# TM and TE light entering photoresist near grazing incidence

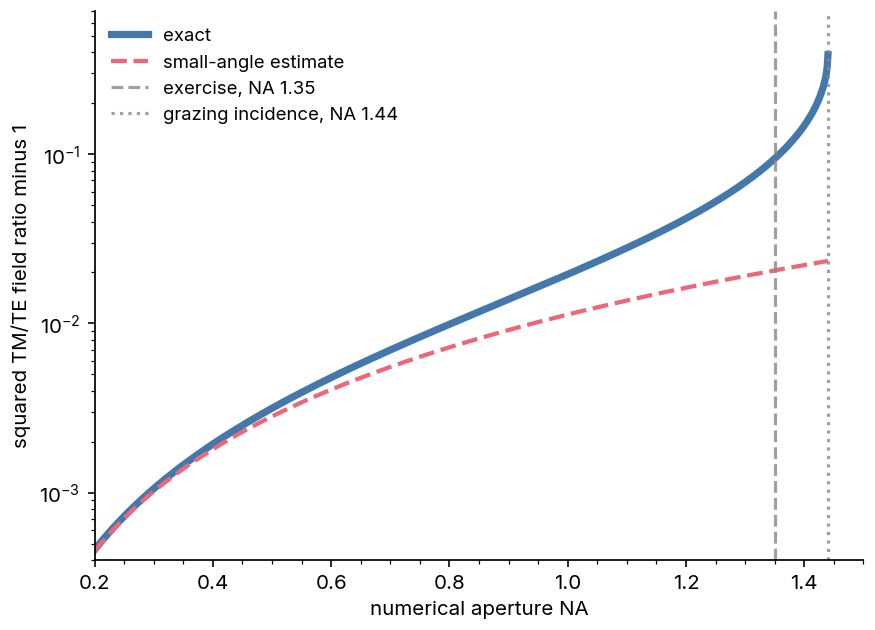

**Mara:** The blue curve turns vertical at the dotted line. So for light passing from water into photoresist, the TM advantage diverges at grazing incidence, and only TM gets in.

**Jonas:** TM meaning the electric field lies in the plane of incidence, TE perpendicular to it. I agree about the slope, but not about the divergence. Look at where the blue curve ends: near 0.4, still inside the frame. Add back the 1 that the axis subtracts, and the squared field ratio is only about 1.4.

**Mara:** Perhaps the plotting program just stopped there. A curve that steep could be on its way to anything.

**Jonas:** Then calculate the endpoint. Matching the fields at a single flat surface makes the plotted excess $\tan^2\delta$, where $\delta$ is the angle by which the ray bends. At grazing incidence the ray in water is at 90° from the normal. With indices 1.44 and 1.70, the ray in resist is at $\arcsin(1.44/1.70)\approx57.9^\circ$. So $\delta\approx32.1^\circ$, and $\tan^2\delta\approx0.39$. That is your endpoint.

**Mara:** Why the vertical climb, then, if nothing diverges?

**Jonas:** The angle in water is $\arcsin(\mathrm{NA}/1.44)$. Its slope becomes infinite at NA 1.44, but the angle itself stops at 90°. The dashed curve replaces each sine by its angle, so it crosses the same region without a upturn.

**Mara:** All right, a finite ratio. Still, 1.4 sounds like a good reason to work close to grazing.

**Jonas:** Not for getting light in. Both transmitted fields go to zero there; TE just loses proportionally more. A ratio can't show you that.

**Mara:** And in a real resist film?

**Jonas:** Don't carry the curve over. It assumes a bare surface and resist so thick that nothing returns from below. Reflections from underlying layers can even reverse which polarization is favoured.